Dear colleague,

You asked which power of temperature to expect for the spin-lattice relaxation of NV$^-$ in diamond between 100 and 500 K. Here is the derivation from one coupling Hamiltonian, with the number at the end.

## Premises

1. The phonons are harmonic and in equilibrium at temperature $T$, with occupation $n(\omega)=1/(e^{\hbar\omega/kT}-1)$.
2. The Debye model holds: $\omega=vq$ for three branches of common velocity $v$, up to $\omega_D=k\theta/\hbar$. A crystal of volume $\mathcal V$ and density $\rho$ then has the mode density $g(\omega)=3\mathcal V\omega^2/(2\pi^2v^3)$.
3. The defect couples linearly to the local displacement gradient. A mode has displacement amplitude $\sqrt{\hbar/(2\rho\mathcal V\omega)}$, and the gradient brings a factor $q=\omega/v$. With suitable phases of the phonon operators $b_q$,
$$H_1=\sum_q \varepsilon_q V_q\,(b_q+b_q^\dagger),\qquad \varepsilon_q^2=\frac{\hbar\omega_q}{2\rho\mathcal V v^2}.$$
The $V_q$ are Hermitian electronic operators, even under time reversal, which depend on the direction and polarisation of the mode but not on its frequency.

Every rate below contains the product
$$\varepsilon^2 g=K\omega^3,\qquad K=\frac{3\hbar}{4\pi^2\rho v^5}.$$
Squared matrix elements are understood as averages over directions and polarisations.

## One phonon: the direct process

Let $|a\rangle$ and $|b\rangle$ be two spin states, with $b$ higher by $\hbar\omega_0<k\theta$. The golden rule gives
$$W_{b\to a}=\frac{2\pi K}{\hbar^2}|V_{ab}|^2\omega_0^3\,[n(\omega_0)+1],$$
and $W_{a\to b}$ is the same with $n(\omega_0)$ in place of $n(\omega_0)+1$. For a two-level system the deviation from equilibrium decays at the sum of both rates. Since $2n+1=\coth(\hbar\omega_0/2kT)$,
$$\boxed{\frac1{T_1}=\frac{2\pi K}{\hbar^2}|V_{ab}|^2\,\omega_0^3\coth\frac{\hbar\omega_0}{2kT}}$$

**Non-Kramers states.** Here $V_{ab}$ may be nonzero without a magnetic field. If it does not depend on the field, the law is $\omega_0^3\coth$.

**Kramers states.** At zero field $|b\rangle=\Theta|a\rangle$, where $\Theta$ is the antiunitary time reversal and $\Theta^2=-1$. Because $\langle\phi|\chi\rangle=\langle\Theta\chi|\Theta\phi\rangle$ and $\Theta V=V\Theta$,
$$\langle\Theta a|Va\rangle=\langle\Theta Va|\Theta^2a\rangle=-\langle V\Theta a|a\rangle=-\langle\Theta a|Va\rangle=0.$$
A field $B$ adds a Zeeman term $Z\propto B$, which mixes in states $e$ at energy $\Delta_e$. To first order in $Z/\Delta_e$,
$$V_{ab}=-\sum_e\frac{\langle a|V|e\rangle\langle e|Z|b\rangle+\langle a|Z|e\rangle\langle e|V|b\rangle}{\Delta_e}\propto B.$$
As an example, take a spin 3/2 with the states $m=\pm3/2$ at $\Delta$ above $m=\pm1/2$, the operator $V_2=(S_x^2-S_y^2)/\sqrt3$ and $Z=\beta(S_x+S_z)$. This gives $|V_{ab}|^2=3\beta^2/(5\Delta^2)$, so the term does survive.

For a fixed field direction $\omega_0\propto B$, hence $|V_{ab}|^2\propto\omega_0^2$ and the law becomes $\omega_0^5\coth(\hbar\omega_0/2kT)$.

When $\hbar\omega_0\ll kT$, $\coth$ becomes $2kT/\hbar\omega_0$. The two laws are then $\omega_0^2T$ and $\omega_0^4T$. With a pure Zeeman splitting, these are $B^2T$ and $B^4T$.

## Two phonons: the Raman process

The defect absorbs a phonon $\omega$ (operator $V$) and emits a phonon $\omega'$ (operator $V'$). I take $\hbar\omega_0\ll kT$ and set $\omega'=\omega$. Let $P$ project on intermediate states at energy $\Delta$ above the pair. Absorption may come first or second, so the electronic part of the second-order amplitude is the $a\to b$ element of
$$R(\omega)=\frac{V'PV}{\hbar\omega-\Delta}-\frac{VPV'}{\hbar\omega+\Delta}
=\frac{\hbar\omega\,(V'PV-VPV')+\Delta\,(V'PV+VPV')}{(\hbar\omega)^2-\Delta^2},$$
summed over the intermediate levels. The golden rule supplies $K\omega^3$ for each phonon. The forward and backward rates are equal in this limit, so
$$\frac1{T_1}=\frac{4\pi K^2}{\hbar^2}\int_0^{\omega_D}\omega^6\,n(n+1)\,|R_{ba}(\omega)|^2\,d\omega .$$

The temperature law now follows from the frequency dependence of $R$.

- **Non-Kramers pair, $\Delta\gg k\theta$.** Suppose that the operators $V,V'$, restricted to the pair, commute, so that the pair itself contributes nothing as intermediate states. Then $R\to-(V'PV+VPV')/\Delta$. If its element is nonzero, it is constant and the integrand is $\omega^6n(n+1)$.
- **Kramers pair, $\Delta\gg k\theta$.** The sum $V'PV+VPV'$ is Hermitian and even under time reversal, so its element vanishes by the proof above. Within the pair, $V$ is a multiple of the identity and contributes nothing. What remains is $R\to-\hbar\omega(V'PV-VPV')/\Delta^2$, and the integrand is $\omega^8n(n+1)$.
- **Closely spaced multiplet.** All intermediate states lie within the multiplet, whose splittings are small against $kT$ and $k\theta$. In the limit $\Delta\to0$ the projectors add up to the identity, so $R\to[V',V]/\hbar\omega$. The integrand is $\omega^4n(n+1)$. Phonons resonant with the small splittings belong to the direct process.

The spin 3/2 above illustrates the last two cases. With $V=\{S_x,S_z\}/\sqrt3$ and $V'=V_2$, the element from $m=1/2$ to $m=-1/2$ is 0 for the sum and 2 for the difference.

Call the power in the integrand $p$, and substitute $x=\hbar\omega/kT$:
$$\boxed{\frac1{T_1}\propto T^{\,p+1}I_p(\theta/T),\qquad I_p(z)=\int_0^z\frac{x^pe^x}{(e^x-1)^2}\,dx}$$

For $T\ll\theta$ the upper limit may be set to infinity, where $I_p=p!\,\zeta(p)$. For $T\gg\theta$ the integrand tends to $x^{p-2}$, so $I_p\to(\theta/T)^{p-1}/(p-1)$ and the rate goes as $T^2$ for each $p$.

| Case | $p$ | $T\ll\theta$ | $T\gg\theta$ |
|---|---|---|---|
| closely spaced multiplet | 4 | $T^5$ | $T^2$ |
| non-Kramers, distant levels | 6 | $T^7$ | $T^2$ |
| Kramers, distant levels | 8 | $T^9$ | $T^2$ |

No $\omega_0$ is left in these expressions. If the matrix element $R_{ba}$ does not depend on the field, neither does the Raman rate in this limit.

## A real intermediate level: the Orbach process

If a level $e$ lies at $\Delta<k\theta$, the denominator $\hbar\omega-\Delta$ can vanish, and the two steps become real one-phonon transitions. Let $\hbar\omega_0\ll\Delta$ and $\hbar\omega_0\ll kT$, and let $e$ couple equally to $a$ and $b$. The direct-process formula gives each downward step the rate $\gamma(n_\Delta+1)$ and each upward step $\gamma n_\Delta$, with
$$\gamma=\frac{2\pi K}{\hbar^2}|V_{ea}|^2\left(\frac{\Delta}{\hbar}\right)^3,\qquad n_\Delta=\frac1{e^{\Delta/kT}-1}.$$
The populations obey
$$\dot p_a=-\gamma n_\Delta p_a+\gamma(n_\Delta+1)p_e,\qquad \dot p_b=-\gamma n_\Delta p_b+\gamma(n_\Delta+1)p_e.$$
Subtraction removes $p_e$, and $p_a-p_b$ decays at the rate
$$\boxed{\frac1{T_1}=\gamma n_\Delta\propto\frac{\Delta^3}{e^{\Delta/kT}-1}}$$

## Your range: 100 to 500 K

I model NV$^-$ as a spin triplet with an assumed zero-field splitting of 0.012 meV and leave out all other electronic states. At 100 K the splitting is 0.0014 of $kT$, so this is the closely spaced multiplet with $p=4$. The coupling operators are quadratic in the spin, and their commutators can flip it: $[S_z^2,\{S_x,S_z\}]=iS_y$.

Each Raman transition rate within the triplet carries the common factor $T^5I_4(\theta/T)$, and so does each relaxation rate built from them. The unknown coupling strength therefore cancels from ratios.

The exponent that a log-log plot shows locally follows by differentiating this factor. With $z=\theta/T$,
$$\nu=\frac{d\ln(1/T_1)}{d\ln T}=5-\frac{z^5e^z}{(e^z-1)^2I_4(z)}.$$

The compiled Debye temperature of diamond, $\theta=$ 2250 K (Råsander 2015), gives:

| $T$ (K) | $\theta/T$ | $I_4$ | Raman rate relative to 100 K | $\nu$ |
|---|---|---|---|---|
| 100 | 22.5 | 26.0 | 1 | 5.00 |
| 300 | 7.50 | 22.8 | 213 | 4.42 |
| 500 | 4.50 | 13.1 | 1580 | 3.40 |

From 100 to 500 K the model's Raman rate grows by a factor of 1580, whereas an unmodified $T^5$ law would give 3125. Over the same interval the direct rate at the assumed splitting grows by a factor of 5.00. If you fit a single power to the Raman rate near 500 K, this model predicts an exponent of 3.40, between the limits 5 and 2, although the mechanism is the one that gives $T^5$ at low temperature.

Compared with its limits 5 and 2, the local exponent $\nu$ of the model's Raman rate is plotted here from 100 to 500 K, with $\theta$ fixed at 2250 K. It starts out almost on the low-temperature limit and falls steadily as $T$ rises, but at the warm end it is still well above 2.

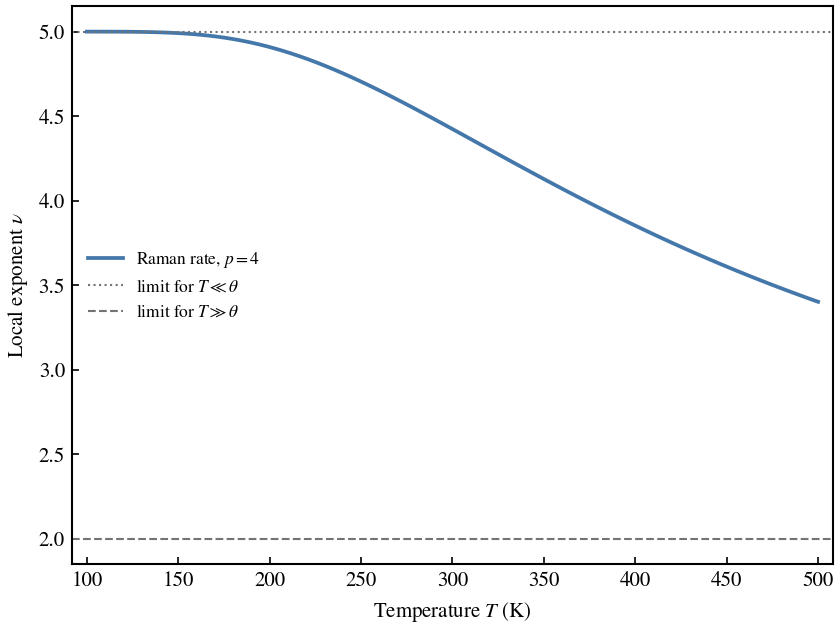

